Dear colleague,

The first calculation in this letter, of the gap between the lowest g and u levels of H₂⁺, is wrong, and so is the electron-transfer time drawn from it. I set it out so that you can see how the fault shows itself, and then I mend it and work out its size for a model of Li₂⁺.

I use atomic units (ħ = 1, lengths in bohr, energies in hartree) unless another unit is shown. The electron is nonrelativistic, and the nuclei are fixed a distance R apart. With r_a and r_b the electron's distances from them, the Hamiltonian is H = H₀ + V, where

H₀ = −½∇² − 1/r_a,   V = 1/R − 1/r_b.

The orbital a = exp(−r_a)/√π obeys H₀a = E₀a with E₀ = −½, and b is its image under inversion through the midpoint. Upper signs belong to the g state and lower signs to the u state. E_g and E_u are the first-order interaction energies, counted from E₀, and the gap is G = E_u − E_g. Time evolution is taken within the space spanned by a and b.

Here is the wrong attempt. Projecting HΨ = EΨ on a gives E − E₀ = ⟨a|V|Ψ⟩/⟨a|Ψ⟩. First-order symmetry-adapted perturbation theory inserts Ψ = a ± b, so that

E_g,u = (J ± K)/(1 ± S),   (1)

with S = ⟨a|b⟩, J = ⟨a|V|a⟩ and K = ⟨a|V|b⟩. In the basis a, b the matrix of H − E₀ has J on the diagonal and K off it, so the energies (1) are also its eigenvalues in that space.

For the integrals containing both orbitals, take ξ = (r_a + r_b)/R from 1 to ∞ and η = (r_a − r_b)/R from −1 to 1, with volume element (πR³/4)(ξ² − η²) dξ dη. This gives S and ⟨a|1/r_b|b⟩ = (1 + R) exp(−R), and K is S/R minus the latter. For J, the shell theorem says that a shell of electron charge with radius r < R cancels its share of the nuclear repulsion. What remains is the integral of 4r² exp(−2r)(1/R − 1/r) from R to ∞. The results are

S = exp(−R)(1 + R + R²/3),
J = exp(−2R)(1 + 1/R),
K = exp(−R)(1/R − 2R/3).   (2)

Over a common denominator, (1) becomes

E_g,u = M ± w,   M = (J − KS)/(1 − S²),   w = (K − JS)/(1 − S²).   (3)

As R → ∞, S tends to zero and JS falls as R² exp(−3R), which leaves the leading term of K:

w ≈ −(2/3) R exp(−R).   (4)

The attempt now argues that w is the exchange splitting and therefore, apart from its sign, the gap:

G = −w ≈ (2/3) R exp(−R).   (5, wrong)

An electron starting in a = ½(a + b) + ½(a − b) arrives in b when the relative phase of the two parts, Gt, reaches π. With (5), the transfer time is

τ = π/|w|.   (6, wrong)

The symptom appears when you follow the electron for that time. The two parts evolve with the energies (3), so up to an overall phase the state is

ψ(t) = a cos(wt) − i b sin(wt).   (7)

At t = π/|w| the sine vanishes and the cosine is −1. At the very moment when it was supposed to arrive in b, the electron is back in a, having made the round trip.

A second sign comes from the Holstein–Herring law, by which the two lowest eigenvalues of H are separated by (4/e) R exp(−R) as R → ∞, with e the base of natural logarithms. Line (5) gives a fraction e/6 = 0.453 of this. That comparison mixes the fault with the error of stopping at first order, but a subtraction within first order isolates it. At R = 6 bohr, (1) and (2) give E_g = -246.7 meV and E_u = 271.5 meV. These lie 518.3 meV apart, whereas (5) claims 259.1 meV.

The faulty line is (5); lines (1) to (4) stand. By (3), w = (E_g − E_u)/2 is the half-splitting, the displacement of one level from the mean M. The gap runs from one level through the mean to the other. The word "splitting" was used for both quantities, and a factor of 2 was lost between them.

To mend the derivation, separate each energy in (1) into the electrostatic energy J, which both states share, and an exchange energy X = E_g,u − J:

X_g = (K − JS)/(1 + S) = (1 − S)w,
X_u = −(K − JS)/(1 − S) = −(1 + S)w.   (8)

For negative w, as at the distances used here, exchange lowers g and raises u. In the difference J cancels, and so do the terms Sw, while the two remaining shifts add:

G = X_u − X_g = −2w = 2(JS − K)/(1 − S²),   (9)

τ = π/G = π/(2|w|).   (10)

At this time the cosine in (7) vanishes and the state is b up to a phase, as required. At R = 6 bohr, (9) gives 518.3 meV, in agreement with the direct subtraction.

At large R the mended gap is (4/3) R exp(−R), to be set against (4/e) R exp(−R). Equivalently, the half-splitting −(2/3) R exp(−R) is to be set against −(2/e) R exp(−R). Either comparison gives e/3 = 0.906. The first-order gap is thus asymptotically short by 9.4%, where the wrong attempt was short by 54.7%.

The gap of H₂⁺ is plotted against R on a logarithmic scale, with w taken from (2) and (3), beside the asymptotic Holstein–Herring law (4/e) R exp(−R). The mended gap −2w runs just below that law, and their ratio tends to 0.906 as R grows. The wrong gap −w lies a further factor of 2 lower at every distance.

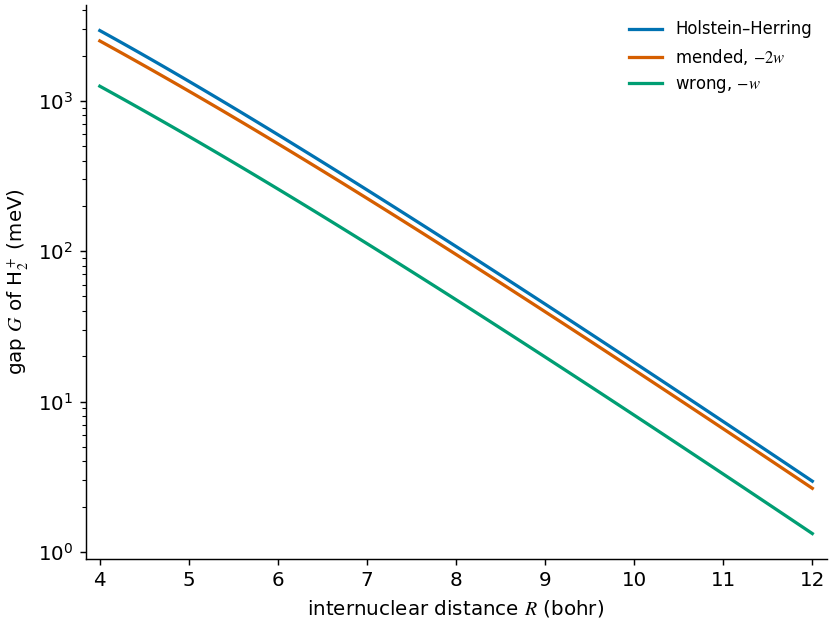

For Li₂⁺ I take a model with one valence electron and one nodeless 2s Slater orbital on each centre,

b = [ζ⁵/(3π)]^(1/2) r_b exp(−ζr_b),

with an assumed exponent ζ = 0.65 per bohr, and a again the inversion image of b. Each Li⁺ core is assumed to be a unit point charge that also acts on the electron through a term

U_b = |f⟩⟨f|/D,   f = [(1 − 2ζ)/r_b + 1/r_b²] b,   D = ⟨b|f⟩ = ζ/2 − 2ζ²/3.

For this exponent D is positive, so the term is repulsive. The numbers that follow belong to this model.

Since −½∇²b = (−ζ²/2 + 2ζ/r_b − 1/r_b²)b and U_b b = f, the orbital b is an eigenfunction of −½∇² − 1/r_b + U_b with energy E₀ = −ζ²/2. Add U_b to V and its inversion image U_a to H₀. The premises of (1), namely H₀a = E₀a and inversion symmetry, then hold again, and (3) and (7) to (10) carry over with new integrals. With ρ = ζR, the same coordinates give

S = exp(−ρ)(1 + ρ + 4ρ²/9 + ρ³/9 + ρ⁴/45),
A = ⟨a|1/r_b|b⟩ = (ζ/2) exp(−ρ)(1 + ρ + 4ρ²/9 + ρ³/9),
B = ⟨a|1/r_b²|b⟩ = (ζ²/3) exp(−ρ)(1 + ρ + 2ρ²/3).

Using ⟨a|f⟩ = (1 − 2ζ)A + B, and the shell theorem for the electrostatic part of J, we have

K = S/R − 2ζA + B,
J = (1/R) exp(−2ρ)(1 + 3ρ/2 + ρ² + ρ³/3) + [(1 − 2ζ)A + B]²/D.

The last term of J is the repulsion of the electron by the other core.

At R = 10 bohr these give S = 0.145, J = 1.26 meV and K = −382 meV. The levels lie at E_g = −332 meV and E_u = 448 meV, and the half-splitting is w = −390 meV. The quantities you would work with come out as follows.

Gap: 390 meV (wrong), 780 meV (mended).
Wavelength of a photon with the gap energy: 3180 nm (wrong), 1590 nm (mended).
Transfer time: 5.30 fs (wrong), 2.65 fs (mended).

The slip removes 390 meV, half of the model's gap, and doubles both the wavelength and the time. Because G = −2w follows from (3) whatever the values of S, J and K, changing the distance or the exponent leaves that factor of 2 in place. In this model, a probe timed at 5.30 fs to catch the electron on the second core would find it back in its starting orbital.

With best regards,
Your colleague in theory